\section*{Second-order shifts and level repulsion in a polar rotor}

\paragraph{Problem.}
I model a molecule of the process gas HCl as a rigid linear rotor without spin or electronic polarizability. The atomic masses are $m_1=1$~amu and $m_2=35$~amu. I assume a bond length $r=1.3$~\AA{} and a permanent dipole moment $d=1.1$~D, so all numbers below belong to this model. A static uniform field $F=100$~kV/cm points along $z$. With $\theta$ the angle between dipole and field, and $\mathbf J$ the angular momentum in units of $\hbar$, the Hamiltonian is $H_0+V$, where
\begin{equation}
H_0=B\,\mathbf J^2,\qquad V=-dF\cos\theta,\qquad
B=\frac{\hbar^2}{2\mu r^2},\qquad \mu=\frac{m_1m_2}{m_1+m_2}.
\end{equation}
I want (a) the general second-order energy, its sign for the ground state and its sum over a finite space; (b) the shifts of the $J=0$ and $J=1$, $M=0$ levels when these two states are kept alone; (c) their shifts in the full rotor; and (d) the numerical values, including the shift of the transition frequency.

\paragraph{(a) General formula.}
Let $H_0$ have discrete, non-degenerate eigenvalues $E_n$ and a complete orthonormal set of eigenvectors $|n\rangle$. Let $V$ be Hermitian, with $V_{kn}=\langle k|V|n\rangle$. I expand an eigenvalue of $H_0+\lambda V$ as $E_n+\lambda E_n^{(1)}+\lambda^2E_n^{(2)}+\dots$ and its eigenvector as $|n\rangle+\lambda|n^{(1)}\rangle+\lambda^2|n^{(2)}\rangle+\dots$, choose all corrections orthogonal to $|n\rangle$, and set $\lambda=1$ at the end. The first two orders of the eigenvalue equation are
\begin{equation}\label{eq:first}
(H_0-E_n)|n^{(1)}\rangle=(E_n^{(1)}-V)|n\rangle,
\end{equation}
\begin{equation}\label{eq:second}
(H_0-E_n)|n^{(2)}\rangle=(E_n^{(1)}-V)|n^{(1)}\rangle+E_n^{(2)}|n\rangle.
\end{equation}
Projecting \eqref{eq:first} on $\langle n|$ gives $E_n^{(1)}=V_{nn}$. Projecting it on $\langle k|$ with $k\ne n$ gives $\langle k|n^{(1)}\rangle=V_{kn}/(E_n-E_k)$. Projecting \eqref{eq:second} on $\langle n|$ gives $E_n^{(2)}=\langle n|V|n^{(1)}\rangle$. Since $V_{nk}=V_{kn}^*$, I obtain
\begin{equation}\label{eq:E2}
E_n^{(2)}=\sum_{k\ne n}\Delta_{nk},\qquad
\Delta_{nk}=\frac{|V_{kn}|^2}{E_n-E_k}=-\Delta_{kn}.
\end{equation}
For the ground state every denominator is negative, so $E_0^{(2)}\le0$. The antisymmetry of $\Delta_{nk}$ means that each coupled pair repels: its contribution lowers the lower level and raises the upper one by the same amount. In a finite space I can regroup the double sum into pairs:
\begin{equation}\label{eq:sum}
\sum_nE_n^{(2)}=\sum_{n<k}(\Delta_{nk}+\Delta_{kn})=0.
\end{equation}

\paragraph{(b) The lowest pair.}
Both $H_0$ and $V$ commute with $J_z$, so I work within $M=0$. There the levels $E_J=BJ(J+1)$ are non-degenerate and \eqref{eq:E2} applies. The normalized states are $\sqrt{(2J+1)/4\pi}\,P_J(\cos\theta)$. The Legendre recurrence $(2J+1)xP_J=(J+1)P_{J+1}+JP_{J-1}$ and orthogonality give
\begin{equation}\label{eq:V}
V_{J+1,J}=V_{J,J+1}=-dF\,\frac{J+1}{\sqrt{(2J+1)(2J+3)}},
\end{equation}
with all other elements zero. In particular, the first-order shifts vanish. The gap of the pair $(J,J+1)$ is $2B(J+1)$, so its repulsion is
\begin{equation}\label{eq:s}
s_J\equiv\Delta_{J+1,J}=\frac{J+1}{2(2J+1)(2J+3)}\,\varepsilon,
\qquad \varepsilon=\frac{(dF)^2}{B}.
\end{equation}
Thus $s_0=\varepsilon/6$ and $s_1=\varepsilon/15$. Keeping $J=0$ and $J=1$ alone, I find the shifts $-\varepsilon/6$ and $+\varepsilon/6$. They sum to zero, and the gap widens by $\varepsilon/3$.

\paragraph{(c) The full rotor.}
Each level is pushed up by its lower neighbour and down by its upper neighbour. With $s_{-1}=0$,
\begin{equation}
E_J^{(2)}=s_{J-1}-s_J=\frac{\varepsilon}{2(2J-1)(2J+3)}.
\end{equation}
The ground state keeps its two-level shift, while $J=1$ is also repelled by $J=2$:
\begin{equation}\label{eq:result}
E_0^{(2)}=-\frac{\varepsilon}{6},\qquad
E_1^{(2)}=\frac{\varepsilon}{6}-\frac{\varepsilon}{15}=\frac{\varepsilon}{10},\qquad
h\,\delta\nu=E_1^{(2)}-E_0^{(2)}=\frac{4\varepsilon}{15}.
\end{equation}
The two-level value of the frequency shift $\delta\nu$ is therefore too large by the factor $5/4$, independently of the field.

The two level shifts in \eqref{eq:result} add to $-s_1$, whose partner $+s_1$ belongs to $J=2$. More generally, the sum telescopes:
\begin{equation}
\sum_{J=0}^{N}E_J^{(2)}=-s_N.
\end{equation}
Truncating the basis at $J=N$ removes the push $-s_N$ on the top level and restores \eqref{eq:sum}. For the full rotor the sum also tends to zero, because $s_N\to0$ as $N\to\infty$.

\paragraph{(d) Numbers.}
The reduced mass is $\mu=1.61 \times 10^{-27}$~kg, and the two energy scales are
\begin{equation}
B=2.04 \times 10^{-22}\ \mathrm{J}=h\times 307.6\ \mathrm{GHz},
\end{equation}
\begin{equation}
dF=(3.67 \times 10^{-30}\ \mathrm{C\,m})(1.00 \times 10^{7}\ \mathrm{V/m})
=h\times 55.38\ \mathrm{GHz}.
\end{equation}
By \eqref{eq:V}, the first-order mixing amplitude of a pair has magnitude $dF/[2B\sqrt{(2J+1)(2J+3)}]$. It is largest for the lowest pair, where it equals $0.0520$. The scale of the shifts is
\begin{equation}
\frac{\varepsilon}{h}=\frac{(55.38\ \mathrm{GHz})^2}{307.6\ \mathrm{GHz}}
=9.969\ \mathrm{GHz}.
\end{equation}
As a check I diagonalize $H_0+V$ numerically in the basis $J\le10$, using \eqref{eq:V}, and subtract the zero-field energies. The shifts divided by $h$ are:

\begin{center}
\begin{tabular}{lccc}
 & $J=0$ (GHz) & $J=1$ (GHz) & $\delta\nu$ (GHz)\\
\hline
Second order, two levels & $-1.662$ & $1.662$ & $3.323$\\
Second order, full rotor & $-1.662$ & $0.997$ & $2.658$\\
Diagonalization, $J\le10$ & $-1.658$ & $0.994$ & $2.652$
\end{tabular}
\end{center}

To second order, the field raises the model's transition frequency from its zero-field value $2B/h=615.2$~GHz by $\delta\nu=2.66$~GHz. This shift exceeds the one from the diagonalization by $0.25$\,\%.

The scaled frequency shift $h\,\delta\nu/\varepsilon$ is plotted against the field $F$, with $B$ and $d$ held fixed, so that the second-order results are the constants $1/3$ for two levels and $4/15$ for the full rotor. The diagonalization in the basis $J\le10$ approaches $4/15$ in weak fields, where the two-level value remains too large by the factor $5/4$. It falls increasingly below $4/15$ as $dF$ approaches and exceeds $B$, the two being equal at $F=555$~kV/cm.

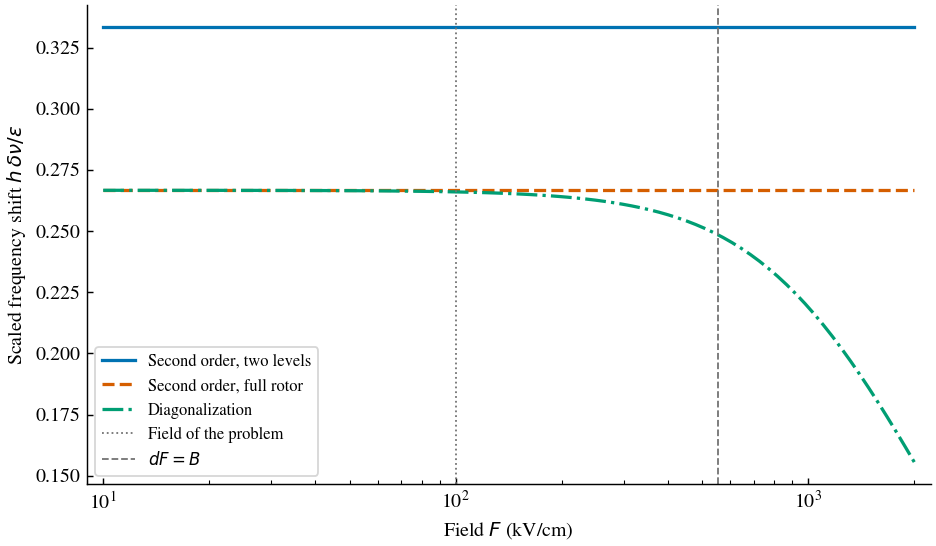

